\section*{How does real-time coupled cluster produce the cumulant of a core-hole Green's function?}

\textbf{Question.} I know the cumulant form of a core-hole Green's function, $G\propto e^{C(t)}$, from the model of a level coupled to bosons. I am trying to understand the coupled-cluster version, in which the $(N-1)$-electron state is written as $e^{C(t)}e^{T(t)}|\phi_c\rangle$ and $C$ is supposed to obey
\begin{equation*}
i\,\frac{dC}{dt}=\langle\phi_c|e^{-T}He^{T}|\phi_c\rangle-E_N .
\end{equation*}
Where does this equation come from, and why should a prefactor of the wave function give a cumulant? How does it reproduce the boson result? And for a one-body final Hamiltonian I expect an overlap determinant and a spectrum with many simultaneous excitations, so how can single excitations be enough? I would like to see every step with its signs, and a small worked case for the O 1s level of water.

\bigskip
\textbf{Answer.} Your equation is the component of the Schrödinger equation along $|\phi_c\rangle$. The other components determine $T$. In both of the models you mention, once the equation is multiplied by $e^{-T}$ with $T$ restricted to single excitations, its components on double and higher excitations vanish identically, which is why such a short $T$ solves them.

\subsection*{1. Premises and conventions}

Set $\hbar=1$ and fix the nuclei. The Hamiltonian $H$ is Hermitian and independent of time, contains one-body and two-body terms, and is written in a finite orthonormal basis of spin orbitals. Let $|\Psi_N\rangle$ be the $N$-electron ground state, $E_N$ its energy, and $c$ the annihilator of the core spin orbital. The time-ordered Green's function is $G_c(t)=-i\langle\Psi_N|\mathcal T\,c(t)c^\dagger(0)|\Psi_N\rangle$, with $c(t)=e^{iHt}ce^{-iHt}$. Electron removal sits at negative arguments, so for $t>0$
\begin{equation}
G_c(-t)=i\,g(t),\qquad g(t)=\langle\Psi_N|c^\dagger e^{-i(H-E_N)t}c|\Psi_N\rangle .
\end{equation}
I work with $g(t)$, in which the ion evolves forward in time.

\textbf{Premise 1.} The state $c|\Psi_N\rangle$ is a single normalised Slater determinant $|\phi_c\rangle$. This is true when $|\Psi_N\rangle$ is a determinant with the core orbital occupied. For a correlated ground state it is an approximation that defines the problem solved below, and $E_N$ is then a constant that fixes the zero of binding energy.

With this premise $g(t)=\langle\phi_c|\Psi(t)\rangle$, where
\begin{equation}\label{eq:se}
i\,\frac{d}{dt}|\Psi(t)\rangle=(H-E_N)|\Psi(t)\rangle,\qquad |\Psi(0)\rangle=|\phi_c\rangle .
\end{equation}
Expand $|\phi_c\rangle$ in the eigenstates $|n\rangle$ of the ion, whose energies I write as $E_N+B_n$. This gives
\begin{equation}\label{eq:lines}
g(t)=\sum_n w_n e^{-iB_nt},\qquad A(B)=\sum_n w_n\,\delta(B-B_n),
\end{equation}
with $w_n=|\langle n|\phi_c\rangle|^2$ and $\sum_n w_n=1$. The spectral function $A(B)$ is thus a probability distribution of the binding energy $B$. When $H$ conserves the core occupation, as in the models below, I call the lowest line the main line and the lines at higher $B$ its satellites.

\textbf{Premise 2.} On the time interval considered, which starts at $t=0$, $g(t)$ does not vanish. Such an interval exists because $g$ is continuous and $g(0)=1$.

\subsection*{2. The exponential form loses nothing}

Let the orbital labels $i,j$ denote spin orbitals occupied in $|\phi_c\rangle$, the labels $a,b$ empty ones (including the core hole), and $p,q,r,s$ any of them. Write $d_p$ for the annihilators. The excitation operators $X_\mu$ are the strings $d_a^\dagger d_i$ (singles), $d_a^\dagger d_b^\dagger d_jd_i$ (doubles), and so on, each counted once. The determinants $|\phi_\mu\rangle=X_\mu|\phi_c\rangle$, together with $|\phi_c\rangle$, form an orthonormal basis of the $(N-1)$-electron space.

Creators of empty orbitals and annihilators of occupied orbitals all anticommute with one another, and each string contains an even number of them. Each string also begins with a creator of an orbital that is empty in $|\phi_c\rangle$. Therefore
\begin{equation}\label{eq:alg}
[X_\mu,X_\nu]=0,\qquad \langle\phi_c|X_\mu=0 .
\end{equation}
A product of two strings is zero or, up to a sign, another string. A product of more than $N-1$ strings vanishes, since it must annihilate some occupied orbital twice.

By Premise 2 we may divide the state by its component along $|\phi_c\rangle$ and write $|\Psi\rangle=g\,(1+Y)|\phi_c\rangle$, where $Y$ is a uniquely determined linear combination of the $X_\mu$. Because $Y^N=0$, the logarithm of $1+Y$ is a finite sum:
\begin{equation}
T=\ln(1+Y)=\sum_{k=1}^{N-1}\frac{(-1)^{k+1}}{k}\,Y^k\equiv\sum_\mu\tau_\mu(t)\,X_\mu .
\end{equation}
Define $C=\ln g$ on the branch that is continuous from $C(0)=0$. Then
\begin{equation}\label{eq:ansatz}
|\Psi(t)\rangle=e^{C(t)}e^{T(t)}|\phi_c\rangle,\qquad C(0)=0,\qquad T(0)=0 .
\end{equation}
Conversely, \eqref{eq:alg} implies $\langle\phi_c|e^{\pm T}=\langle\phi_c|$, so any state of the form \eqref{eq:ansatz} has $g=e^{C}$. The prefactor of the wave function is the Green's function, apart from the factor $i$.

\subsection*{3. Projection}

By \eqref{eq:alg}, $T$ commutes with its time derivative $\dot T$, so the derivative of $e^T$ is $e^T\dot T$. Insert \eqref{eq:ansatz} into \eqref{eq:se} and multiply from the left by $e^{-C}e^{-T}$:
\begin{equation}\label{eq:vec}
i\,(\dot C+\dot T)|\phi_c\rangle=(\bar H-E_N)|\phi_c\rangle,\qquad \bar H=e^{-T}He^{T}.
\end{equation}
The vector $\dot T|\phi_c\rangle=\sum_\mu\dot\tau_\mu|\phi_\mu\rangle$ is orthogonal to $|\phi_c\rangle$. Projecting on $\langle\phi_c|$ and on $\langle\phi_\mu|$ therefore separates the unknowns:
\begin{equation}\label{eq:C}
\boxed{\;i\,\dot C=\langle\phi_c|e^{-T}He^{T}|\phi_c\rangle-E_N\;}
\end{equation}
\begin{equation}\label{eq:T}
\boxed{\;i\,\dot\tau_\mu=\langle\phi_\mu|e^{-T}He^{T}|\phi_c\rangle\;}
\end{equation}
Since $C$ does not appear in \eqref{eq:T}, one solves for the amplitudes first and then obtains $C$ by one integration.

To make \eqref{eq:C} explicit, write
\begin{equation}
H=\sum_{pq}k_{pq}\,d_p^\dagger d_q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,d_p^\dagger d_q^\dagger d_sd_r ,
\end{equation}
with antisymmetrised two-electron integrals. The singles and doubles parts of $T$ are $T_1=\sum_{ia}\tau_i^a\,d_a^\dagger d_i$ and $T_2=\frac14\sum_{ijab}\tau_{ij}^{ab}\,d_a^\dagger d_b^\dagger d_jd_i$, with $\tau_{ij}^{ab}$ antisymmetric in each pair of labels. A two-body operator connects $\langle\phi_c|$ to at most doubly excited determinants, so
\begin{equation}\label{eq:short}
\langle\phi_c|\bar H|\phi_c\rangle=\langle\phi_c|H\left(1+T_1+T_2+\tfrac12T_1^2\right)|\phi_c\rangle .
\end{equation}
By the Slater--Condon rules, the matrix element to a single is the Fock element $f_{ia}$ of the ion, where $f_{pq}=k_{pq}+\sum_j\langle pj\|qj\rangle$, and that to a double is $\langle ij\|ab\rangle$. In $T_1^2$ we use $d_a^\dagger d_i\,d_b^\dagger d_j=d_a^\dagger d_b^\dagger d_jd_i$. The result is
\begin{equation}\label{eq:explicit}
i\,\dot C=\bar B+\sum_{ia}f_{ia}\,\tau_i^a+\frac14\sum_{ijab}\langle ij\|ab\rangle\left(\tau_{ij}^{ab}+2\,\tau_i^a\tau_j^b\right),
\end{equation}
where $\bar B=\langle\phi_c|H|\phi_c\rangle-E_N$ is the binding energy with frozen orbitals. If the orbitals are the canonical Hartree--Fock orbitals of the $N$-electron system, its Fock matrix is diagonal, and taking the core term out of the sum over $j$ leaves $f_{ia}=-\langle ic\|ac\rangle$. The singles are then driven by the potential of the core hole.

A truncated theory keeps a subset of the $X_\mu$ in $T$ and imposes \eqref{eq:T} for that subset. Equation \eqref{eq:vec} supplies a \emph{closure criterion} for it. Suppose that $\bar H|\phi_c\rangle$, formed with the truncated $T$, has no component on the omitted states. Then \eqref{eq:vec} holds as a vector equation, so the truncated state satisfies \eqref{eq:se}. The solution of \eqref{eq:se} is unique, and the truncation is therefore exact.

\subsection*{4. Why $C$ is a cumulant}

By \eqref{eq:lines}, $g(t)=\int A(B)\,e^{-iBt}\,dB$ is the characteristic function of a probability distribution. Its logarithm generates the cumulants $\kappa_n$ of that distribution, by their definition:
\begin{equation}\label{eq:kappa}
C(t)=\sum_{n\ge1}\kappa_n\frac{(-it)^n}{n!},\qquad \kappa_n=\left(i\frac{d}{dt}\right)^{n}C\,\bigg|_{t=0}.
\end{equation}
The equations of motion deliver them one after another. At $t=0$ we have $T=0$, so \eqref{eq:T} gives $i\dot\tau_\mu(0)=V_\mu$ with $V_\mu=\langle\phi_\mu|H|\phi_c\rangle$. Put $W=\sum_\mu V_\mu X_\mu$. Differentiating \eqref{eq:T} once gives $i^2\ddot\tau_\mu(0)=\langle\phi_\mu|[H,W]|\phi_c\rangle$. Inserting these into \eqref{eq:C}, \eqref{eq:short} and their derivatives yields
\begin{equation}\label{eq:k123}
\begin{aligned}
\kappa_1&=\bar B,\qquad \kappa_2=\sum_\mu|V_\mu|^2,\\
\kappa_3&=\sum_\mu V_\mu^*\,\langle\phi_\mu|[H,W]|\phi_c\rangle+\langle\phi_c|HW^2|\phi_c\rangle .
\end{aligned}
\end{equation}
The centroid of the spectrum is the frozen-orbital binding energy. Moreover, $V_\mu$ vanishes beyond doubles, so no higher amplitude enters \eqref{eq:k123}. The truncation $T=T_1+T_2$ therefore preserves the centroid, the variance and the third cumulant.

The equations also respect the additivity of cumulants. Let $H=H_{\rm I}+H_{\rm II}$, where the two parts act on disjoint sets of orbitals and each conserves its own electron number. For $T=T_{\rm I}+T_{\rm II}$ we get $\bar H=\bar H_{\rm I}+\bar H_{\rm II}$, which produces no excitation involving both sets. Mixed amplitudes thus stay zero, and \eqref{eq:C} makes $C$ a sum of two contributions, $C_{\rm I}+C_{\rm II}$. The spectrum is the convolution of the two separate spectra. Its combination lines come from the product $g=e^{C_{\rm I}}e^{C_{\rm II}}$ and need no amplitudes of their own.

\subsection*{5. Second order gives the familiar form}

Split $H=H_0+H_1$, where $H_0$ is $\sum_pf_{pp}\,d_p^\dagger d_p$ plus a constant chosen so that $\langle\phi_c|H_1|\phi_c\rangle=0$. Then $[H_0,X_\mu]=\omega_\mu X_\mu$, where $\omega_\mu$ is the sum of the $f_{aa}$ minus the sum of the $f_{ii}$ in the string. Take $\omega_\mu\ne0$. The source $V_\mu$ is of first order in $H_1$, and hence so is $T$. To that order \eqref{eq:T} reads
\begin{equation}\label{eq:lin}
i\,\dot\tau_\mu=V_\mu+\omega_\mu\tau_\mu,\qquad\text{so}\qquad \tau_\mu=\frac{V_\mu}{\omega_\mu}\left(e^{-i\omega_\mu t}-1\right).
\end{equation}
The term $T_1^2$ in \eqref{eq:short} multiplies a matrix element of $H_1$ and is of third order. Through second order, then, $i\dot C=\bar B+\sum_\mu V_\mu^*\tau_\mu$. Integration from $C(0)=0$ gives
\begin{equation}\label{eq:landau}
C^{(2)}(t)=-i\bar Bt+\int d\omega\,\frac{\beta(\omega)}{\omega^2}\left(e^{-i\omega t}+i\omega t-1\right),
\end{equation}
with $\beta(\omega)=\sum_\mu|V_\mu|^2\,\delta(\omega-\omega_\mu)$. This is the Landau form of the cumulant. The first term is the phase of the unrelaxed hole. If you factor that phase out as a zeroth-order Green's function, the exponent that remains is $C+i\bar Bt$.

\subsection*{6. The boson model}

Let the hole displace an oscillator of frequency $\omega>0$ with real coupling $\lambda$:
\begin{equation}
H-E_N=\bar B+\omega\,b^\dagger b+\lambda\,(b+b^\dagger),\qquad [b,b^\dagger]=1 .
\end{equation}
The reference $|\phi_c\rangle$ is now the hole together with the boson vacuum $|0\rangle$, and the excitation operators are the powers of $b^\dagger$. They satisfy \eqref{eq:alg}, so the steps leading to \eqref{eq:vec} carry over.

Try $T=\tau(t)\,b^\dagger$. Since $[b,T]=\tau$ is a number, the commutator series stops after one term, giving $e^{-T}be^T=b+\tau$, while $b^\dagger$ is unchanged. Hence
\begin{equation}
(\bar H-E_N)|0\rangle=(\bar B+\lambda\tau)\,|0\rangle+(\lambda+\omega\tau)\,b^\dagger|0\rangle .
\end{equation}
There is no component with two or more bosons. The closure criterion is met, and the two equations
\begin{equation}
i\,\dot\tau=\lambda+\omega\tau,\qquad i\,\dot C=\bar B+\lambda\tau
\end{equation}
solve the model exactly. The first has the form of \eqref{eq:lin}, this time without any expansion in the coupling. With $S=\lambda^2/\omega^2$,
\begin{equation}\label{eq:boson}
\tau=\frac{\lambda}{\omega}\left(e^{-i\omega t}-1\right),\qquad C=-i\bar Bt+S\left(e^{-i\omega t}+i\omega t-1\right).
\end{equation}
The squared norm of the coherent state $e^Ce^{\tau b^\dagger}|0\rangle$ is $\exp(2\,\mathrm{Re}\,C+|\tau|^2)$. It equals 1, because $|\tau|^2=2S(1-\cos\omega t)=-2\,\mathrm{Re}\,C$.

Expanding $e^C$ in powers of $e^{-i\omega t}$ and comparing with \eqref{eq:lines} gives a Poisson series of lines:
\begin{equation}\label{eq:poisson}
B_n=\bar B-\frac{\lambda^2}{\omega}+n\omega,\qquad w_n=e^{-S}\,\frac{S^n}{n!},\qquad n=0,1,2,\dots
\end{equation}
For several independent modes the contributions to $C$ add, and their sum is \eqref{eq:landau}. The second-order cumulant thus amounts to treating every excitation $\mu$ as an independent boson of frequency $\omega_\mu$ and coupling $|V_\mu|$.

\subsection*{7. A one-body final Hamiltonian}

Suppose now that $H$ conserves the occupation of the core orbital, and that with this orbital empty it takes the form
\begin{equation}
H=K+\sum_{pq}h_{pq}\,d_p^\dagger d_q .
\end{equation}
Here $K$ is a constant, $h$ is a Hermitian matrix, and the core orbital is left out of all sums. Divide $h$ into blocks according to the occupied (o) and empty (e) orbitals of $|\phi_c\rangle$. Try $T=T_1$, and collect its amplitudes in the rectangular matrix $\tau$ with entries $\tau_{ai}=\tau_i^a$.

For any matrix $m$ write $\hat m=\sum_{pq}m_{pq}\,d_p^\dagger d_q$. The anticommutation rules give $[\hat m,\hat m']=\widehat{[m,m']}$. Every nested commutator in $e^{-T_1}He^{T_1}$ can therefore be evaluated with the matrices, and $\bar H=K+\hat{\bar h}$ is again a one-body operator. The matrix of $T_1$ has $\tau$ as its single nonzero block, so it squares to zero and its exponential stops at first order:
\begin{equation}
\bar h=\begin{pmatrix}1&0\\-\tau&1\end{pmatrix}
\begin{pmatrix}h_{oo}&h_{oe}\\h_{eo}&h_{ee}\end{pmatrix}
\begin{pmatrix}1&0\\\tau&1\end{pmatrix}.
\end{equation}
Acting on a determinant, a one-body operator returns that determinant times the trace of the occupied block, plus single excitations whose coefficients are the $eo$ block. No doubles or higher excitations appear, so the closure criterion is met and singles are exact. Multiplying out the two blocks, we find
\begin{equation}\label{eq:riccati}
i\,\dot\tau=h_{eo}+h_{ee}\tau-\tau h_{oo}-\tau h_{oe}\tau ,
\end{equation}
\begin{equation}\label{eq:Ctrace}
i\,\dot C=K-E_N+\mathrm{tr}\,(h_{oo}+h_{oe}\tau).
\end{equation}

Equation \eqref{eq:riccati} is a matrix Riccati equation, and a quotient of two matrices solves it. Let $P$ and $Q$ be the $oo$ and $eo$ blocks of the one-particle propagator $e^{-iht}$. They obey
\begin{equation}\label{eq:PQ}
i\,\dot P=h_{oo}P+h_{oe}Q,\qquad i\,\dot Q=h_{eo}P+h_{ee}Q,
\end{equation}
with $P(0)=1$ and $Q(0)=0$. As long as $P$ is invertible, set $\tau=QP^{-1}$. Then $\tau(0)=0$, and
\begin{equation}
i\,\dot\tau=(i\dot Q)P^{-1}-\tau\,(i\dot P)P^{-1}=h_{eo}+h_{ee}\tau-\tau\,(h_{oo}+h_{oe}\tau),
\end{equation}
which is \eqref{eq:riccati}. Next, Jacobi's formula for the derivative of a determinant gives
\begin{equation}
i\,\frac{d}{dt}\ln\det P=\mathrm{tr}\,(i\dot PP^{-1})=\mathrm{tr}\,(h_{oo}+h_{oe}\tau).
\end{equation}
This is the trace in \eqref{eq:Ctrace}, so that equation integrates to
\begin{equation}\label{eq:det}
\boxed{\;C(t)=-i(K-E_N)\,t+\ln\det\big[\langle i|e^{-iht}|j\rangle\big]\;}
\end{equation}
where $i$ and $j$ run over the orbitals occupied in $|\phi_c\rangle$. The first term shifts all binding energies by the same constant. Since $|g|=|\det P|$, the invertibility of $P$ is just Premise 2. Both $g$ and $e^{-i(K-E_N)t}\det P$ are entire functions of $t$, so their equality extends to all times, including those at which the logarithm diverges.

The multiple excitations you expected are all present: they are the powers of $T_1$ in $e^{T_1}$. For example, the coefficient of a double excitation, relative to that of $|\phi_c\rangle$, is $\tau_i^a\tau_j^b-\tau_i^b\tau_j^a$. What the one-body form of $H$ removes is the need for an independent amplitude $\tau_{ij}^{ab}$.

\subsection*{8. A model of the O 1s spectrum of H$_2$O}

Water has ten electrons. One O 1s electron is removed, and I treat the other as a spectator of zero energy, which leaves $M=8$ valence electrons. As a model, give each of them a lower level $o$ and one empty partner level $e$ at an energy $\Delta>0$ above it. Let the core hole mix the two with a matrix element $v$, the same in all $M$ channels:
\begin{equation}
H=\epsilon_c\,c^\dagger c+\sum_{m=1}^{M}\Big[\Delta\,d_{me}^\dagger d_{me}+(1-c^\dagger c)\,v\,\big(d_{me}^\dagger d_{mo}+d_{mo}^\dagger d_{me}\big)\Big].
\end{equation}
I assume the round values $-\epsilon_c=550$ eV, $\Delta=30$ eV and $v=6$ eV. All the numbers below belong to this model and are not measured properties of the molecule.

With the core filled, the mixing is switched off. The initial state is the determinant with all lower levels occupied, so Premise 1 holds, with $E_N=\epsilon_c$ and $\bar B=-\epsilon_c$. With the core empty, Section 7 applies with $K=0$, and $h$ consists of $M$ identical blocks having $h_{oo}=0$, $h_{oe}=h_{eo}=v$ and $h_{ee}=\Delta$. All channels share one amplitude, and \eqref{eq:riccati} and \eqref{eq:Ctrace} become
\begin{equation}\label{eq:two}
i\,\dot\tau=v+\Delta\tau-v\tau^2,\qquad i\,\dot C=\bar B+Mv\tau .
\end{equation}

Each block has the eigenvalues $-\eta$ and $\Omega-\eta$, where
\begin{equation}
\Omega=\sqrt{\Delta^2+4v^2},\qquad \eta=\tfrac12(\Omega-\Delta),\qquad \eta\,(\Omega-\eta)=v^2 .
\end{equation}
Let $p$ be the weight of the lower level in the upper eigenvector. The condition $h_{oo}=0$ reads $-(1-p)\eta+p(\Omega-\eta)=0$, so $p=\eta/\Omega$. The spectral decomposition of the block gives $P$, and the first of equations \eqref{eq:PQ} then gives $Q=i\dot P/v$:
\begin{equation}
P=e^{i\eta t}\left(1-p+p\,e^{-i\Omega t}\right),\qquad Q=\frac{v}{\Omega}\,e^{i\eta t}\left(e^{-i\Omega t}-1\right).
\end{equation}
Because $|P|\ge1-2p=\Delta/\Omega>0$, Premise 2 holds at all times. From $\tau=Q/P$ and \eqref{eq:det},
\begin{equation}
\begin{aligned}
\tau&=\frac{v}{\Omega}\,\frac{e^{-i\Omega t}-1}{1-p+p\,e^{-i\Omega t}},\\
C&=-i(\bar B-M\eta)\,t+M\ln\left(1-p+p\,e^{-i\Omega t}\right).
\end{aligned}
\end{equation}
Expanding $e^C$ by the binomial theorem gives $M+1$ lines:
\begin{equation}\label{eq:binom}
B_n=\bar B-M\eta+n\Omega,\qquad w_n=\binom{M}{n}\,p^n(1-p)^{M-n}.
\end{equation}

For comparison, dropping the term $-v\tau^2$ from \eqref{eq:two} gives the second-order cumulant. Its spectrum is the Poisson series \eqref{eq:poisson} with $\omega=\Delta$ and $\lambda^2=Mv^2$. With the assumed parameters, $\Omega=32.31$ eV, $\eta=1.155$ eV, $p=0.0358$ and $S=0.32$. The first four lines of the two spectra are:

\begin{center}
\begin{tabular}{ccccc}
\hline
 & \multicolumn{2}{c}{Coupled-cluster singles} & \multicolumn{2}{c}{Second-order cumulant}\\
$n$ & $B_n$ (eV) & $w_n$ & $B_n$ (eV) & $w_n$\\
\hline
0 & 540.8 & 0.7473 & 540.4 & 0.7261\\
1 & 573.1 & 0.2217 & 570.4 & 0.2324\\
2 & 605.4 & 0.0288 & 600.4 & 0.0372\\
3 & 637.7 & 0.0021 & 630.4 & 0.0040\\
\hline
\end{tabular}
\end{center}

The relaxation energy $\bar B-B_0$ is $M\eta=9.24$ eV, against $Mv^2/\Delta=9.60$ eV at second order. The nonlinear term also widens the satellite spacing from $\Delta$ to $\Omega$ and raises the weight of the main line.

The weights $w_n$ of the main line and the first two satellites are plotted against the coupling $v$ at fixed $\Delta=30$ eV and $M=8$, for the exact coupled-cluster singles solution and for the second-order cumulant. The two agree at weak coupling and are still close at the assumed $v=6$ eV, where the main line has the weights 0.747 and 0.726, respectively. At stronger coupling they separate, and the second-order cumulant takes too much weight out of the main line.

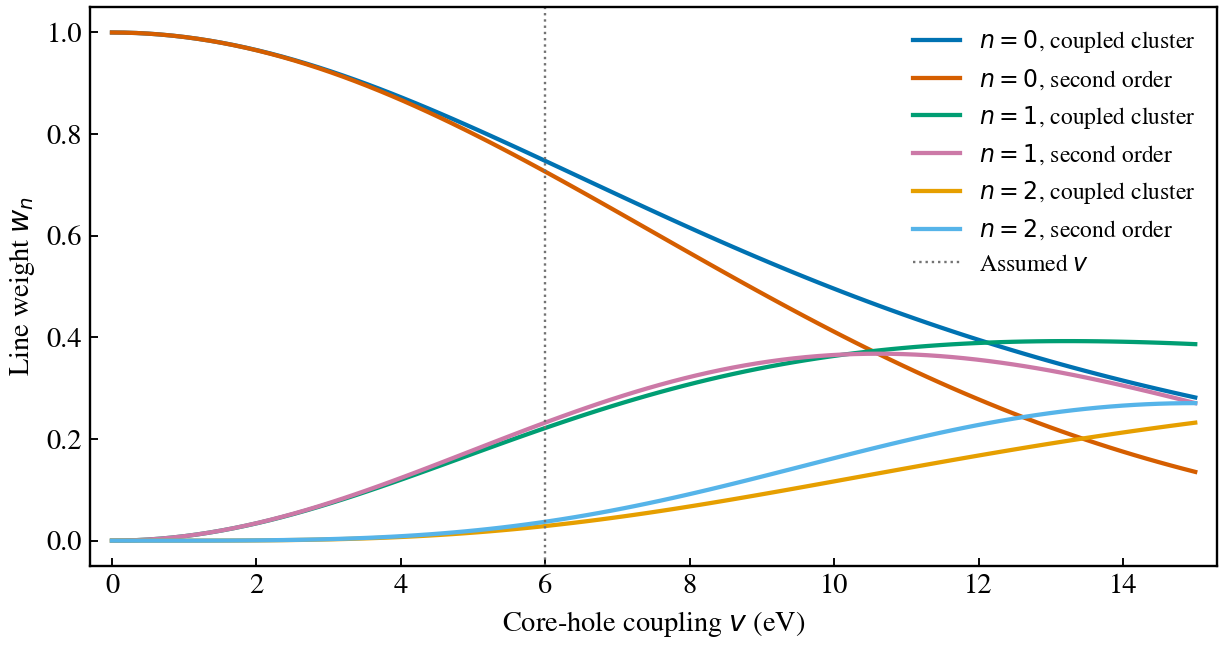

The two spectra nevertheless share their first three cumulants. Applying $i\,d/dt$ repeatedly to $\tau$ with the help of \eqref{eq:two} gives the values $v$, $\Delta v$ and $\Delta^2v-2v^3$ at $t=0$. By \eqref{eq:kappa},
\begin{equation}
\kappa_1=\bar B,\qquad \kappa_2=Mv^2,\qquad \kappa_3=Mv^2\Delta,\qquad \kappa_4=Mv^2(\Delta^2-2v^2).
\end{equation}
The term $-v\tau^2$ first contributes to $\kappa_4$, through $-2Mv^4$. Both spectra therefore have their centroid at 550 eV and a standard deviation of 17.0 eV.

A boson mode can be excited repeatedly, whereas each channel is a two-level system holding one electron and can be excited once, so the second satellite of \eqref{eq:binom} counts the $M(M-1)/2$ pairs of distinct channels. The ratio $w_0w_2/w_1^2$ is accordingly $1/2$ for the Poisson series and $(M-1)/(2M)$ for the coupled-cluster solution, which is $7/16$ for the eight valence electrons of this model of water.